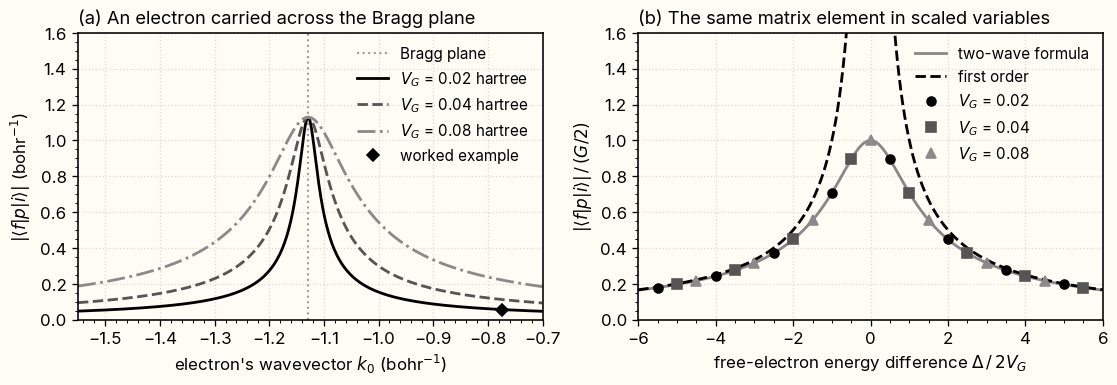

Follow one electron in a model crystal, a one-dimensional potential $2V_G\cos Gx$. Start at the diamond in panel (a) and move left. In atomic units, $|\langle f|p|i\rangle|$ measures how strongly uniform light can lift the electron from its lower state $i$ to the upper state $f$.

**Far from the plane.** A plane wave has a definite momentum, so $p$ cannot turn it into a different wave. The lattice makes the transition possible by mixing a little of the wave $k_0+G$ into $k_0$. The admixture is proportional to $V_G$: at the right edge, each doubling of $V_G$ nearly doubles the curve's height.

**Approaching the plane.** The free-electron energies of the two waves differ by $\Delta=G(k_0+G/2)$. As $\Delta$ shrinks, mixing grows. Write the amplitudes in the lower state as $\cos(\theta/2)$ and $-\sin(\theta/2)$, with $\tan\theta=2V_G/\Delta$. The upper state is the orthogonal mixture, and the momentum element becomes

$$|\langle f|p|i\rangle|=\frac G2\sin\theta=\frac{G/2}{\sqrt{1+(\Delta/2V_G)^2}}.$$

**On the plane.** The waves now share the electron equally, however weak the lattice. All three curves therefore meet at one height, $G/2$, which is also the distance of the dotted line from $k_0=0$.

The lattice strength survives in the width. Half height requires $|\Delta|=2\sqrt3\,V_G$, so the full width is $W=4\sqrt3\,V_G/G$. For the broadest curve, $W\approx0.25$ bohr$^{-1}$; with $G$ taken as twice the peak height, this returns $V_G\approx0.08$ hartree.

**Beyond the plane.** Kept in the lower state, the electron is now mostly the wave $k_0+G$, travelling the opposite way. The matrix element falls again because it depends on the product of the two amplitudes, whichever is larger.

Panel (b) measures $\Delta$ in units of $2V_G$, and the three peaks become one. The markers include two further waves, yet stay on the two-wave curve. First order follows it only in the wings: it gives $GV_G/|\Delta|$, which diverges at the centre because $\Delta$ vanishes there. In the crystal the two levels repel, and their true gap, $\sqrt{\Delta^2+4V_G^2}$, never falls below $2V_G$.